## Problem

Four wafers of n-type silicon have the same uniform donor concentration $N_B=$ 5 × 10¹⁴ cm⁻³ and have received the same gallium dose $Q$ (atoms per unit area) in a thin sheet at the surface. A cap closes the surface. The wafers are driven in at one common temperature for different times $t$, and the junction depth $x_j$ is then measured from the silicon surface. Neither $Q$ nor the diffusivity $D$ is known. The readings were made for this exercise and rounded as data are.

| Wafer | $t$ (s) | $x_j$ (µm) |
|---|---|---|
| 1 | 4 × 10⁴ | 7.1 |
| 2 | 8 × 10⁴ | 8.6 |
| 3 | 1.6 × 10⁵ | 9.6 |
| 4 | 3.2 × 10⁵ | 8.6 |

Three independent sources of error are stated, each as one standard uncertainty:

- Each depth has an independent random error of 0.1 µm, rounding included.
- All depths share one unknown scale factor, uncertain by 1 %.
- The common value of $N_B$ is uncertain by 2 %.

The times carry no error.

**Model.** The cap passes no gallium, $D$ is independent of concentration, and the donors stay uniform. The junction lies where the gallium concentration equals $N_B$, with every gallium atom counted as one acceptor. The wafer is thick enough to be treated as a half-space.

1. Derive $x_j(t)$ and the greatest junction depth that a fixed dose can give. (6 marks)
2. Bring the depth law into a form linear in two parameters. (3 marks)
3. Infer $D$, $Q$, the time $t^*$ of the deepest junction and its depth $x_m$. (5 marks)
4. Derive how the errors of the data reach these four results. (6 marks)
5. A junction at 10 µm is wanted at the same temperature. Decide whether a longer drive-in can supply it, and if not, give a dose and a time that do. (4 marks)

## Solution

### 1. Depth law and its maximum

The gallium concentration obeys $\partial N/\partial t=D\,\partial^2N/\partial x^2$ for $x>0$, with zero flux at $x=0$ and a fixed integral $Q$. The solution that starts as a sheet at the surface is

$$N(x,t)=\frac{Q}{\sqrt{\pi Dt}}\;e^{-x^2/(4Dt)} .$$

Its slope vanishes at $x=0$, as the cap requires, and its integral over $x>0$ is $Q$ at every time. The surface concentration is $N_s=Q/\sqrt{\pi Dt}$.

Setting $N(x_j,t)=N_B$ gives $x_j^2=4Dt\ln(N_s/N_B)$. Define the time at which the surface concentration has fallen to the background:

$$t_0=\frac{Q^2}{\pi D N_B^2}\quad\Longrightarrow\quad \frac{N_s}{N_B}=\sqrt{\frac{t_0}{t}} .$$

The depth law becomes

$$x_j^2=2Dt\,\ln\frac{t_0}{t},\qquad 0<t\le t_0. \tag{A}$$

At $t=t_0$ the depth is zero. At later times $N<N_B$ at every depth, and there is no junction.

Differentiation of (A) gives

$$\frac{d(x_j^2)}{dt}=2D\left(\ln\frac{t_0}{t}-1\right).$$

This is positive for $t<t_0/e$ and negative for $t>t_0/e$. The junction therefore advances until $t^*=t_0/e$ and retreats afterwards. At the turning point $N_s/N_B=\sqrt e$, and

$$x_m=\sqrt{\frac{2Dt_0}{e}}=\sqrt{\frac{2}{\pi e}}\;\frac{Q}{N_B}. \tag{B}$$

The numerical factor is 0.4839. The diffusivity has dropped out of the last form: for a given $Q/N_B$ it affects when the maximum is reached, but not how deep it lies.

*Marks: 2 for the profile, 2 for (A), 2 for the maximum with the sign of the derivative on both sides.*

### 2. Linear form

Divide (A) by $t$ and write $y=x_j^2/t$. Then

$$y=\beta\ln\frac{t_0}{t},\qquad \beta=2D .$$

Plotted against $\ln t$, the quantity $y$ is a straight line of slope $-2D$ that reaches zero at $t_0$. With any reference time $\bar t$ and $u=\ln(t/\bar t)$,

$$y=\gamma-\beta u,\qquad \gamma=\beta\ln\frac{t_0}{\bar t}. \tag{C}$$

The two parameters $\gamma$ and $\beta$ enter linearly. They return the physical ones through

$$D=\frac{\beta}{2},\qquad t_0=\bar t\,e^{\gamma/\beta},\qquad Q=N_B\sqrt{\pi Dt_0}.$$

*Marks: 2 for the line, 1 for the way back to $D$ and $Q$.*

### 3. Inference

A small error $\delta x$ in a depth changes $y$ by $2x_j\,\delta x/t$. With $\sigma$ the random uncertainty of a depth, the uncertainty of $y_i$ and its weight are

$$\sigma_i=\frac{2x_i\sigma}{t_i},\qquad w_i=\frac{1}{\sigma_i^2}.$$

Choose $\bar t$ as the weighted logarithmic mean, $\ln\bar t=\sum w_i\ln t_i/\sum w_i$, with all times in the same unit. This makes $\sum w_iu_i=0$. Here $\bar t=$ 2.59 × 10⁵ s, and the transformed data are:

| Wafer | $u_i$ | $y_i$ (nm²/s) | $\sigma_i$ (nm²/s) |
|---|---|---|---|
| 1 | −1.867 | 1260 | 35.5 |
| 2 | −1.174 | 924.5 | 21.5 |
| 3 | −0.4806 | 576.0 | 12 |
| 4 | 0.2126 | 231.1 | 5.38 |

Minimise $\chi^2=\sum w_i(y_i-\gamma+\beta u_i)^2$. Because $\sum w_iu_i=0$, the two conditions separate:

$$\gamma=\frac{\sum w_iy_i}{S_0},\qquad \beta=-\frac{\sum w_iu_iy_i}{S_2},\qquad S_0=\sum w_i,\quad S_2=\sum w_iu_i^2 .$$

The sums are $S_0=$ 0.04451 s²/nm⁴ and $S_2=$ 0.008914 s²/nm⁴. They give $\gamma=$ 337.0 nm²/s and $\beta=$ 497.7 nm²/s. Hence:

- $D=\beta/2=$ 2.49 × 10⁻¹² cm²/s.
- $t_0=$ 5.09 × 10⁵ s, so that $t^*=t_0/e=$ 1.87 × 10⁵ s.
- $x_m=\sqrt{2Dt^*}=$ 9.66 µm.
- $Q=N_B\sqrt{\pi Dt_0}=$ 9.98 × 10¹¹ cm⁻².

The time $t^*$ lies between the drive-in times of wafers 3 and 4, so wafer 4 belongs to the retreating branch.

**Check against the readings.** Put back into (A), the inferred parameters give depths of 7.12, 8.58, 9.60 and 8.60 µm for wafers 1 to 4. Each differs from its reading by less than $\sigma$. The inferred values are those of the model and the made-up readings, and are not reference data for gallium in silicon.

*Marks: 2 for weights or an equivalent argument, 2 for the parameters, 1 for the check.*

### 4. How the errors carry through

**Random errors.** At fixed weights $\gamma$ and $\beta$ are linear in the $y_i$. A change of a weight multiplies a residual, and residuals are themselves of first order in the errors, so the dependence of the weights on the readings enters at second order. To first order, with $w_i^2\sigma_i^2=w_i$,

$$\operatorname{var}\gamma=\frac{\sum w_i^2\sigma_i^2}{S_0^2}=\frac1{S_0},\qquad
\operatorname{var}\beta=\frac{\sum w_i^2u_i^2\sigma_i^2}{S_2^2}=\frac1{S_2},$$

$$\operatorname{cov}(\gamma,\beta)=-\frac{\sum w_iu_i}{S_0S_2}=0 .$$

The choice of $\bar t$ has made the two errors uncorrelated. The diffusivity follows at once:

$$\left(\frac{\delta D}{D}\right)^2=\frac{1}{\beta^2S_2}.$$

For the time, $\ln t^*=\ln\bar t+\gamma/\beta-1$. Its derivatives are $1/\beta$ with respect to $\gamma$ and $-\gamma/\beta^2$ with respect to $\beta$, so

$$\left(\frac{\delta t^*}{t^*}\right)^2=\frac{1}{\beta^2S_0}+\frac{\gamma^2}{\beta^4S_2}.$$

For the depth, $\ln x_m=\tfrac12\ln\beta+\gamma/(2\beta)+\text{const}$, and

$$\left(\frac{\delta x_m}{x_m}\right)^2=\frac{1}{4\beta^2S_0}+\frac{(\beta-\gamma)^2}{4\beta^4S_2}. \tag{D}$$

By (B) the random relative error of $Q$ at fixed $N_B$ is the same as that of $x_m$. In (D) the error of $\beta$ enters with the factor $\beta-\gamma$: a larger slope raises $D$ but brings $t_0$ forward, and the two effects on $Dt_0$ oppose each other.

**Which reading matters.** The chain $x_i\to y_i\to(\gamma,\beta)\to x_m$ gives, at fixed weights,

$$c_i=\frac{\partial x_m}{\partial x_i}=x_m\,\frac{2x_iw_i}{t_i}\left[\frac{1}{2\beta S_0}-\frac{(\beta-\gamma)\,u_i}{2\beta^2S_2}\right].$$

For wafers 1 to 4 the values are 0.246, 0.293, 0.322 and 0.266. Each is below one half. Two sums test them: $\sum c_i^2\sigma^2$ must reproduce the variance of $x_m$ from (D), and $\sum c_ix_i$ must equal $x_m$, because multiplying every depth by one factor multiplies $x_m$ by that factor. Both hold. The random uncertainty of $x_m$ is 0.0567 µm, which is smaller than that of a single reading.

**Scale error.** Let all depths be too large by a common factor $1+\varepsilon$. Every $y_i$ grows by $(1+\varepsilon)^2$, and the weights change by a common factor that cancels in the fit. Thus $\gamma$ and $\beta$ grow by $(1+\varepsilon)^2$ and their ratio stays. It follows that $D$ changes by $2\varepsilon$ to first order, $x_m$ and $Q$ change by $\varepsilon$, and $t^*$ does not change.

**Background error.** $N_B$ does not occur in the fit, so $D$, $t^*$ and $x_m$ are free of its error. The dose $Q=N_B\sqrt{\pi Dt_0}$ takes it over in full.

The three sources are independent, so their contributions add in quadrature. All entries are relative standard uncertainties in percent:

| Result | Random | Scale | $N_B$ | Combined |
|---|---|---|---|---|
| $D$ | 2.1 | 2.0 | 0 | 2.9 |
| $t^*$ | 1.7 | 0 | 0 | 1.7 |
| $x_m$ | 0.59 | 1 | 0 | 1.2 |
| $Q$ | 0.59 | 1 | 2 | 2.3 |

The greatest depth is thus known better than the dose from which (B) would compute it.

*Marks: 3 for the random part, 2 for the two systematic parts, 1 for the combination.*

### 5. The requested junction

The inferred limit is $x_m=$ 9.66 µm with a combined standard uncertainty of 0.11 µm. The requested 10 µm lies above it by more than twice this uncertainty. A longer drive-in does not help: beyond $t^*$ the junction retreats. The dose must be raised.

Let the new dose be $fQ$, with the ratio $f$ set without error. By (B) the limit becomes $fx_m$. If $r$ is the combined relative uncertainty of $x_m$, a margin of two standard uncertainties requires

$$f\,x_m(1-2r)=x_{\text{target}}\quad\Longrightarrow\quad f=\frac{x_{\text{target}}}{x_m(1-2r)}=\text{ }$$

1.060. The new dose is $fQ=$ 1.06 × 10¹² cm⁻². Since $t_0\propto Q^2$ at fixed $D$ and $N_B$, the deepest junction is reached at $f^2t^*=$ 2.11 × 10⁵ s, and its expected depth is 10.2 µm.

An error in this time has a weak effect. Put $t=t^*(1+\delta)$ in (A), with $t^*$ and $x_m$ now denoting the values for the new dose:

$$\frac{x_j^2}{x_m^2}=(1+\delta)\bigl[1-\ln(1+\delta)\bigr]=1-\frac{\delta^2}{2}+O(\delta^3),$$

so the junction is shallower by $x_m\delta^2/4$ to leading order. With $\delta$ equal to the relative uncertainty of $t^*$ from part 4, the loss is 0.76 nm, which is less than the depth margin of 237 nm.

**Answer:** the present dose cannot be expected to give the requested junction at any drive-in time. A dose larger by the factor 1.060, driven in for 2.11 × 10⁵ s at the same temperature, reaches it with a margin of two standard uncertainties.

The plot below shows the junction depth from (A) against the drive-in time for the present dose $Q$ and for the raised dose $fQ$ with $f=$ 1.060, both at the inferred $D$ and the given $N_B$, together with the four readings. The curve for the present dose turns back below the requested 10 µm, while the curve for the raised dose lies above that depth around its maximum.

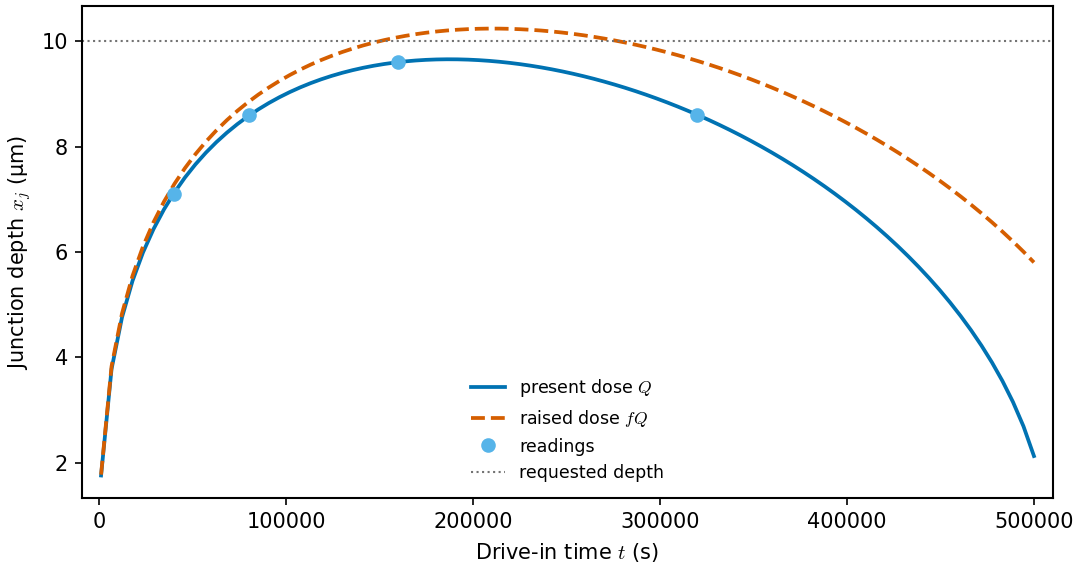

*Marks: 2 for the decision with its uncertainty, 1 for the dose, 1 for the time.*